# Lowest-order N-photon ionisation and the circular-to-linear bound

## Statement

One electron of charge $-e$ moves in a central potential with a spin-independent Hamiltonian $H_0$. It starts in an s state $|g\rangle$ of energy $E_g<0$, measured from the ionisation threshold. The field $\mathrm{Re}(\mathcal E_0\mathbf u\,e^{-i\omega t})$ has intensity $I=\varepsilon_0c\,\mathcal E_0^2/2$ and acts in the electric dipole approximation through $D=\mathbf u\cdot\mathbf r$.

For linear polarisation $D=z$, and the polar angle $\theta$ is measured from the field. For circular polarisation $D=(x+iy)/\sqrt2$, and $\theta$ is measured from the beam axis.

Let $N$ be the smallest integer with $E=E_g+N\hbar\omega>0$, and let none of the energies $E_g+k\hbar\omega$ with $1\le k<N$ be an eigenvalue of $H_0$. Continuum states $|Elm\rangle$ are normalised to $\delta(E-E')$. In lowest-order perturbation theory three results hold.

**Rate.** With $\alpha$ the fine-structure constant, the ionisation rate is

$$W=\sigma_N\left(\frac{I}{\hbar\omega}\right)^N,\qquad \sigma_N=\frac{2\pi}{\hbar}\,(2\pi\alpha\hbar^2\omega)^N\sum_{lm}|M_{lm}|^2, \tag{1}$$

$$M_{lm}=\langle Elm|D\,G_{N-1}D\cdots G_1D|g\rangle,\qquad G_k=(E_g+k\hbar\omega-H_0)^{-1}. \tag{2}$$

**Angular distributions.** With $P_n$ the Legendre polynomials,

$$\frac{dW_{\rm lin}}{d\Omega}=\frac{W_{\rm lin}}{4\pi}\Big[1+\sum_{k=1}^N\beta_{2k}P_{2k}(\cos\theta)\Big],\qquad \frac{dW_{\rm circ}}{d\Omega}=\frac{W_{\rm circ}}{4\pi}\,\frac{(2N+1)!!}{(2N)!!}\sin^{2N}\theta. \tag{3}$$

**Bound.** Suppose $\sigma_{\rm lin}\ne0$, and let $F$ be the fraction of the linear-polarisation rate that goes into the wave $l=N$. Then

$$Q\equiv\frac{\sigma_{\rm circ}}{\sigma_{\rm lin}}=\frac{(2N-1)!!}{N!}\,F\le\frac{(2N-1)!!}{N!}. \tag{4}$$

The bound is 3/2 for $N=2$ and 5/2 for $N=3$. It is reached when all waves with $l<N$ vanish. The same fraction fixes the highest coefficient in (3):

$$\beta_{2N}=(2N+1)\binom{2N}{N}^2\binom{4N}{2N}^{-1}F. \tag{5}$$

## Proof

**Rate.** The interaction is $(e\mathcal E_0/2)(De^{-i\omega t}+D^\dagger e^{i\omega t})$. A path containing an emission needs at least $N+2$ steps to reach the energy $E$, so the lowest order consists of $N$ absorptions. Insert $\sum_k|\psi_k\rangle e^{-i(E_g+k\hbar\omega)t/\hbar}$, with $|\psi_0\rangle=|g\rangle$, into the Schrödinger equation. Equating terms of equal frequency gives

$$|\psi_k\rangle=\tfrac12e\mathcal E_0\,G_kD|\psi_{k-1}\rangle .$$

Fermi's golden rule for the last step, from $|\psi_{N-1}\rangle$ into the continuum, yields $W=(2\pi/\hbar)(e\mathcal E_0/2)^{2N}\sum|M_{lm}|^2$. Since $(e\mathcal E_0/2)^2=2\pi\alpha\hbar I$, this is (1).

**Angular factors.** Each $D$ changes $l$ by $\pm1$. Each $G_k$ conserves $l$ and $m$, and its radial part is independent of $m$. With Condon–Shortley phases,

$$Y_{l0}=\sqrt{\frac{2l+1}{4\pi}}\,P_l(\cos\theta),\qquad Y_{ll}=(-1)^l\sqrt{\frac{(2l+1)!!}{4\pi(2l)!!}}\,\sin^l\theta\,e^{il\phi}.$$

The recurrence $(2l+1)\cos\theta\,P_l=(l+1)P_{l+1}+lP_{l-1}$ and the quotient $Y_{l+1,l+1}/Y_{ll}$ give the factors for an upward step:

$$A_l=\langle l+1,0|\cos\theta|l,0\rangle=\frac{l+1}{\sqrt{(2l+1)(2l+3)}},$$

$$C_l=\langle l+1,l+1|\frac{\sin\theta\,e^{i\phi}}{\sqrt2}|l,l\rangle=-\sqrt{\frac{l+1}{2l+3}}.$$

**Bound.** Circular light raises $m$ by one at each step. After $k$ steps $m=k$ and $l\le k$, which forces $l=k$. There is thus a single path, $l=0,1,\dots,N$. Linear light keeps $m=0$ and reaches $l=N,N-2,\dots$. Its $l=N$ wave requires every step to go upward, so it contains the same radial matrix element as the circular amplitude. Therefore

$$|M^{\rm circ}_{NN}|^2=|M^{\rm lin}_{N0}|^2\prod_{l=0}^{N-1}\frac{C_l^2}{A_l^2},\qquad \prod_{l=0}^{N-1}\frac{C_l^2}{A_l^2}=\prod_{l=0}^{N-1}\frac{2l+1}{l+1}=\frac{(2N-1)!!}{N!}.$$

Division by $\sum_l|M^{\rm lin}_{l0}|^2$ gives (4), and $F\le1$ because no term of that sum is negative.

**Distributions.** Take real radial functions with phase shifts $\delta_l$, the Coulomb phase included. Projection on the scattering state with incoming-wave boundary conditions gives $dW/d\Omega\propto|f|^2$, where

$$f=\sum_{lm}(-i)^le^{i\delta_l}M_{lm}Y_{lm}(\theta,\phi). \tag{6}$$

For circular light $f\propto Y_{NN}$. For linear light $f$ is a polynomial in $\cos\theta$ of degree at most $N$ and of parity $(-1)^N$, so $|f|^2$ is even and of degree at most $2N$. This proves (3). The term of degree $2N$ comes from $|M_{N0}|^2Y_{N0}^2$. Comparing leading coefficients, which are $2^{-n}\binom{2n}{n}$ for $P_n$, gives (5).

## A model with two p shells

For $N=2$, keep the ground state, two p shells $|p_j\rangle$ at energies $E_g+U_j$ with $U_1<U_2$, and the s and d continua. The radial integrals

$$a_j=\langle p_j|r|g\rangle,\qquad b_{lj}=\langle El|r|p_j\rangle\quad(l=s,d)$$

are taken as positive constants, independent of $E$. With $w_{lj}=a_jb_{lj}$, the radial part of (2) is

$$R_l=\sum_{j=1}^2\frac{w_{lj}}{\hbar\omega-U_j}=\frac{(w_{l1}+w_{l2})(\hbar\omega-\hbar\omega_l)}{(\hbar\omega-U_1)(\hbar\omega-U_2)},\qquad \hbar\omega_l=\frac{w_{l1}U_2+w_{l2}U_1}{w_{l1}+w_{l2}}. \tag{7}$$

With a single shell the denominator would cancel from $R_s/R_d$. Two shells are therefore the fewest for which tuning the light changes this quotient.

The downward step p → s has the factor $A_0$, since $\cos\theta$ is Hermitian. The three amplitudes are

$$M^{\rm lin}_{00}=A_0^2R_s=\frac{R_s}{3},\qquad M^{\rm lin}_{20}=A_0A_1R_d=\frac{2R_d}{3\sqrt5},\qquad M^{\rm circ}_{22}=C_0C_1R_d=\sqrt{\frac2{15}}\,R_d .$$

With $K=8\pi^3\alpha^2\hbar(\hbar\omega)^2$, equation (1) becomes

$$\sigma_{\rm lin}=K\,\frac{5R_s^2+4R_d^2}{45},\qquad \sigma_{\rm circ}=K\,\frac{2R_d^2}{15},\qquad Q=\frac{6R_d^2}{5R_s^2+4R_d^2}. \tag{8}$$

Circular light ionises faster than linear light when $R_s^2<2R_d^2/5$, and its normalised distribution is $(15/32\pi)\sin^4\theta$.

For linear light, (6) gives $f\propto R_s-2e^{i\delta}R_dP_2$ with $\delta=\delta_2-\delta_0$. Using $P_2^2=\frac15+\frac27P_2+\frac{18}{35}P_4$,

$$\beta_2=\frac{40R_d^2-140R_sR_d\cos\delta}{7(5R_s^2+4R_d^2)},\qquad \beta_4=\frac{72R_d^2}{7(5R_s^2+4R_d^2)}. \tag{9}$$

## Numbers for a model alkali atom

The model is set up for a case like two-photon ionisation of Cs 6s at 347 nm. All atomic parameters are assumed, and the results belong to the model, not to caesium. With $a_0$ the Bohr radius, the assumed values are:

- binding energy $-E_g$ = 3.9 eV;
- excitation energies $U_1$ = 2.7 eV and $U_2$ = 3.7 eV;
- $a_1$ = 0.3 and $a_2$ = 0.1, in units of $a_0$;
- $b_{s1}$ = 0.2, $b_{s2}$ = 0.2, $b_{d1}$ = 0.6 and $b_{d2}$ = 0.1, in units of $a_0\,\mathrm{eV}^{-1/2}$;
- phase difference $\delta$ = 1 rad.

The photon energy of 3.573 eV lies between $U_1$ and $U_2$ and below the binding energy. Two photons release an electron with 3.25 eV. The table gives (7)–(9) at this wavelength and at the two zeros of (7).

| Quantity | At $\omega_s$ | At 347 nm | At $\omega_d$ |
|---|---|---|---|
| Wavelength (nm) | 359.4 | 347 | 339.9 |
| $R_s$ ($a_0^2\,\mathrm{eV}^{-3/2}$) | 0 | −0.0888 | −0.317 |
| $R_d$ ($a_0^2\,\mathrm{eV}^{-3/2}$) | 0.200 | 0.127 | 0 |
| $\sigma_{\rm lin}$ (cm⁴ s) | 2.89 × 10⁻⁵² | 2.02 × 10⁻⁵² | 1.01 × 10⁻⁵¹ |
| $\sigma_{\rm circ}$ (cm⁴ s) | 4.33 × 10⁻⁵² | 1.88 × 10⁻⁵² | 0 |
| $Q$ | 3/2 | 0.933 | 0 |
| $\beta_2$ | 10/7 | 2.06 | 0 |
| $\beta_4$ | 18/7 | 1.60 | 0 |

At 347 nm and an intensity of 1.0 × 10⁸ W/cm², the rates are 6.16 s⁻¹ for linear and 5.75 s⁻¹ for circular light.

## Comparison with the general statement

The d-wave fraction of the model is $F=4R_d^2/(5R_s^2+4R_d^2)$. Equations (8) and (9) then read $Q=\frac32F$ and $\beta_4=\frac{18}{7}F$, which are (4) and (5) for $N=2$. Eliminating $F$ gives $Q=\frac{7}{12}\beta_4$: the distribution for linear light determines the circular-to-linear ratio, whatever the value of $\delta$. At 347 nm the fraction is $F$ = 0.622, and $Q$ is below 1.

At $\omega_s$ the two paths into the s continuum cancel. The distribution for linear light is then proportional to $P_2^2$, and the bound is reached. At $\omega_d$ the paths into the d continuum cancel, so the lowest-order rate for circular light vanishes and linear light ejects electrons isotropically.

Both zeros are weighted means of $U_1$ and $U_2$, so no resonance lies between them. Because the zeros are distinct, $Q$ is continuous on that interval and takes every value from 0 to 3/2, the whole range allowed by (4).

This sweep through the allowed range is seen in the plot of $Q$ from (8) against wavelength, with $U_1$ = 2.7 eV, $U_2$ = 3.7 eV and the radial integrals held at their assumed values. The ratio rises from zero at 339.9 nm, where the paths into the d continuum cancel, to the bound 3/2 at 359.4 nm, where those into the s continuum cancel. At longer wavelengths the s wave returns and $Q$ falls slowly below the bound.

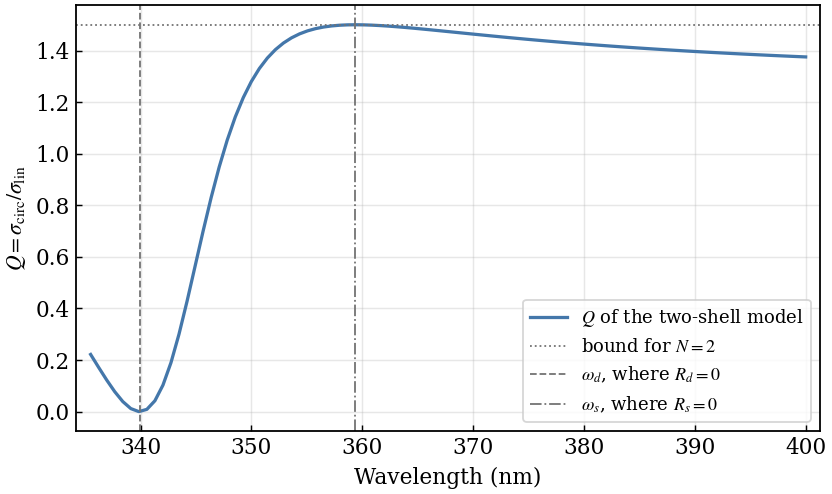

